# Settling of a 10 pF sensor column after a rising step

## Problem

A pixel of a large-format image sensor drives its column line through an n-channel source follower. The gate voltage steps up at $t=0$ and then stays constant. Find how the column voltage follows, and when it may be sampled.

**Given**

| Quantity | Symbol | Value |
|---|---|---|
| Column capacitance to ground | $C$ | 10 pF |
| Bias current of the column sink | $I$ | 0.01 mA |
| Drain supply | $V_D$ | 3.3 V |
| Gate voltage before the step | $V_{G0}$ | 1.8 V |
| Gate voltage after the step | $V_{G1}$ | 2.8 V |
| Permitted remaining error | $\varepsilon_s$ | 0.1 mV |

The model transistor has an assumed transconductance parameter $K=$ 0.5 mA/V² and an assumed constant threshold $V_T=$ 0.6 V.

**Premises.** In saturation the drain current is $i_D=\tfrac{K}{2}u^2$, where the overdrive is $u=V_G-V_{out}-V_T>0$. The sink draws a constant current $I$, the select switch has no resistance, and no capacitance couples the gate to the column. The column is at rest before the step.

**Find**

1. the overdrive before the step, just after it, and at the end;
2. the overdrive $u(t)$ in closed form, and the column voltage at $t_1=$ 100 ns;
3. the time $t_s$ at which the column is within $\varepsilon_s$ of its final voltage;
4. the time that the follower linearised about its final state would need.

## Solution

### 1. The two overdrives

**Predict:** at rest, which current must the transistor carry?

No current enters the capacitor at rest, so $i_D=I$. The resting overdrive follows from $\tfrac{K}{2}u_I^2=I$:

$$u_I=\sqrt{\frac{2I}{K}}=\sqrt{\frac{2\,(0.01\ \mathrm{mA})}{0.5\ \mathrm{mA/V^2}}}=0.200\ \mathrm{V}.$$

This is the overdrive both before the step and at the end.

**Predict:** the gate jumps by $\Delta V=V_{G1}-V_{G0}=$ 1 V. What does the column do at that instant?

A finite current cannot change the capacitor voltage in zero time. The column stays where it was, and the whole step appears as extra overdrive:

$$u_0=u_I+\Delta V=0.200\ \mathrm{V}+1\ \mathrm{V}=1.20\ \mathrm{V}.$$

Saturation requires $V_D-V_{out}\ge u$, which is the same as $V_D\ge V_G-V_T$. The column voltage has dropped out of this condition. After the step, $V_{G1}-V_T=$ 2.20 V, which is below $V_D=$ 3.3 V. Before the step the gate is lower still, so the square law applies throughout.

### 2. The equation of motion and its solution

The current left over after the sink has taken its share charges the column:

$$C\frac{dV_{out}}{dt}=\frac{K}{2}u^2-I.$$

**Predict:** the gate is now constant. How is $du/dt$ related to $dV_{out}/dt$?

From the definition of $u$, $du/dt=-dV_{out}/dt$. With $K/2=I/u_I^2$ this gives

$$C\frac{du}{dt}=I\left(1-\frac{u^2}{u_I^2}\right).$$

Let $y=u/u_I$, $y_0=u_0/u_I$ and $\tau=Cu_I/I$. Then

$$\tau\frac{dy}{dt}=1-y^2,\qquad \tau=\frac{(10\ \mathrm{pF})(0.200\ \mathrm{V})}{0.01\ \mathrm{mA}}=200\ \mathrm{ns}.$$

The units agree, since $\mathrm{F\,V/A}=\mathrm{C/A}=\mathrm{s}$.

**Predict:** the rising step starts with $y_0>1$. Which antiderivative of $1/(1-y^2)$ is real there?

For $y>1$ it is $\tfrac12\ln\frac{y+1}{y-1}$. Integrating from $0$ to $t$ and rearranging gives

$$\frac{y-1}{y+1}=\frac{y_0-1}{y_0+1}\,e^{-2t/\tau}.$$

Now solve for $y$. With $E=e^{-2t/\tau}$,

$$y=\frac{y_0(1+E)+(1-E)}{(1+E)+y_0(1-E)}.$$

Divide numerator and denominator by $1+E$, and use $T=\tanh(t/\tau)=(1-E)/(1+E)$. Returning to $u=u_Iy$,

$$\boxed{u(t)=u_I\,\frac{u_0+u_IT}{u_I+u_0T},\qquad T=\tanh\frac{t}{\tau}}$$

At $t=0$, $T=0$ and $u=u_0$. As $t\to\infty$, $T\to1$ and $u\to u_I$.

At $t_1=$ 100 ns, $T=$ 0.462, so

$$u(t_1)=(0.200\ \mathrm{V})\,\frac{1.20\ \mathrm{V}+(0.200\ \mathrm{V})(0.462)}{0.200\ \mathrm{V}+(1.20\ \mathrm{V})(0.462)}=0.343\ \mathrm{V}.$$

The column voltage is then

$$V_{out}(t_1)=V_{G1}-V_T-u(t_1)=1.857\ \mathrm{V}.$$

Its final value is $V_{G1}-V_T-u_I=$ 2 V.

### 3. The settling time

**Predict:** how can the remaining column error be read from the overdrive?

The error is

$$\varepsilon(t)=V_{out}(\infty)-V_{out}(t)=u(t)-u_I.$$

It starts at $\Delta V$. Put $y-1=\varepsilon/u_I$ and $y+1=(2u_I+\varepsilon)/u_I$ into the exponential relation of part 2:

$$\frac{\varepsilon}{2u_I+\varepsilon}=\frac{\Delta V}{2u_I+\Delta V}\,e^{-2t/\tau}.$$

The left side increases with $\varepsilon$ and the right side falls with time, so the error falls steadily. Once it has reached $\varepsilon_s$ it stays below that limit. Solving for the time gives

$$\boxed{t_s=\frac{\tau}{2}\ln\frac{\Delta V\,(2u_I+\varepsilon_s)}{\varepsilon_s\,(2u_I+\Delta V)}}$$

With the numbers,

$$t_s=\frac{200\ \mathrm{ns}}{2}\ln\frac{(1\ \mathrm{V})(0.4001\ \mathrm{V})}{(0.1\ \mathrm{mV})(1.40\ \mathrm{V})}.$$

The logarithm, taken after converting mV to V, is 7.958. Hence $t_s=$ **796 ns**.

### 4. Comparison with the linearised follower

**Predict:** near the end, is the time constant $\tau$ or $\tau/2$?

The transconductance at the final state is

$$g_m=\left.\frac{di_D}{du}\right|_{u_I}=Ku_I=\frac{2I}{u_I}=0.100\ \mathrm{mA/V}.$$

The linearised equation is $C\,d\varepsilon/dt=-g_m\varepsilon$. Its time constant is

$$\frac{C}{g_m}=\frac{Cu_I}{2I}=\frac{\tau}{2}=100\ \mathrm{ns}.$$

If this equation is applied to the whole step, $\varepsilon=\Delta V e^{-2t/\tau}$ and

$$t_{lin}=\frac{\tau}{2}\ln\frac{\Delta V}{\varepsilon_s}=921\ \mathrm{ns}.$$

**Predict:** why does the square-law follower arrive earlier?

Insert $u=u_I+\varepsilon$ into the equation of motion:

$$\frac{d\varepsilon}{dt}=-\frac{2\varepsilon}{\tau}\left(1+\frac{\varepsilon}{2u_I}\right).$$

For $\varepsilon>0$ the bracket exceeds 1, so the error falls faster than in the linearised model. The time gained is

$$t_{lin}-t_s=\frac{\tau}{2}\ln\frac{2u_I+\Delta V}{2u_I+\varepsilon_s}=125\ \mathrm{ns}.$$

The square-law follower is compared with the linearised one through the remaining error $\varepsilon(t)$ on a logarithmic scale, for a step of 1 V with $C=$ 10 pF, $I=$ 0.01 mA and $K=$ 0.5 mA/V² held fixed. The square-law error falls faster at first, while it is large; later the two curves run almost parallel. The early lead remains, so the square-law curve reaches the limit $\varepsilon_s=$ 0.1 mV first.

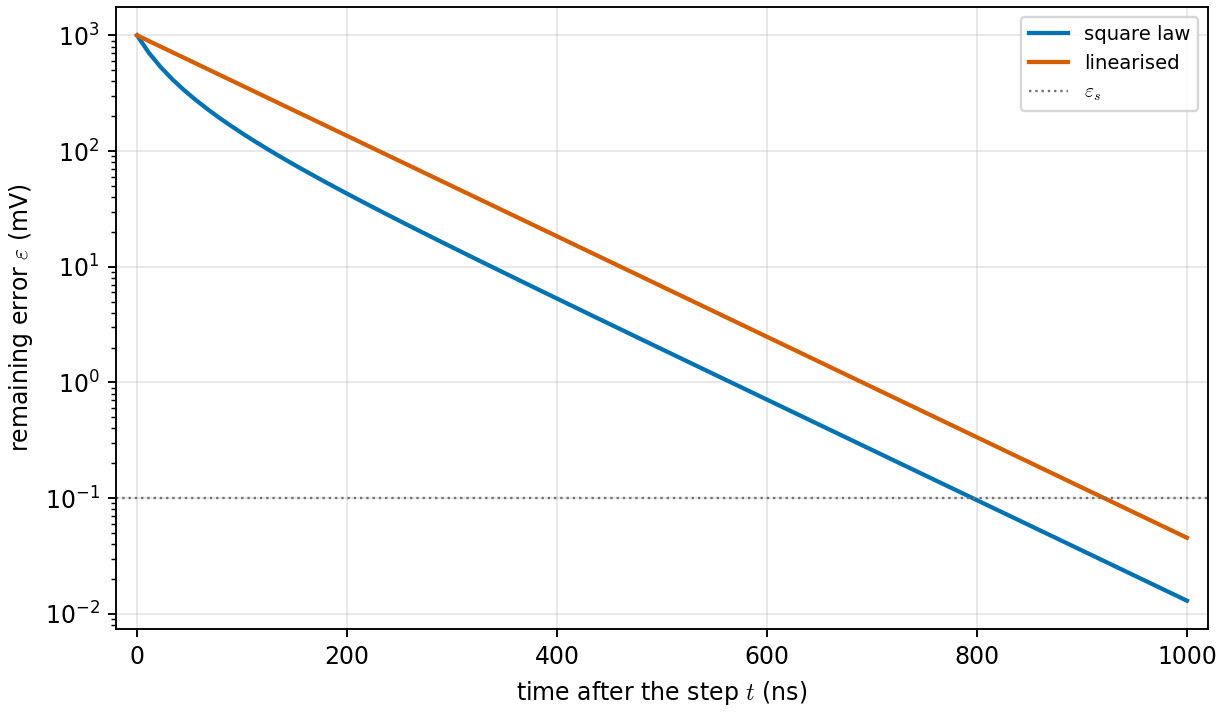

## Answers

1. The overdrive is 0.200 V before the step, 1.20 V just after it, and 0.200 V at the end.
2. The boxed $u(t)$ gives a column voltage of 1.857 V at 100 ns.
3. The column is within 0.1 mV of its final voltage after 796 ns.
4. The linearised follower would need 921 ns.

These values belong to the model with the assumed $K$ and $V_T$. The threshold shifts the column voltages, while the settling time does not contain it.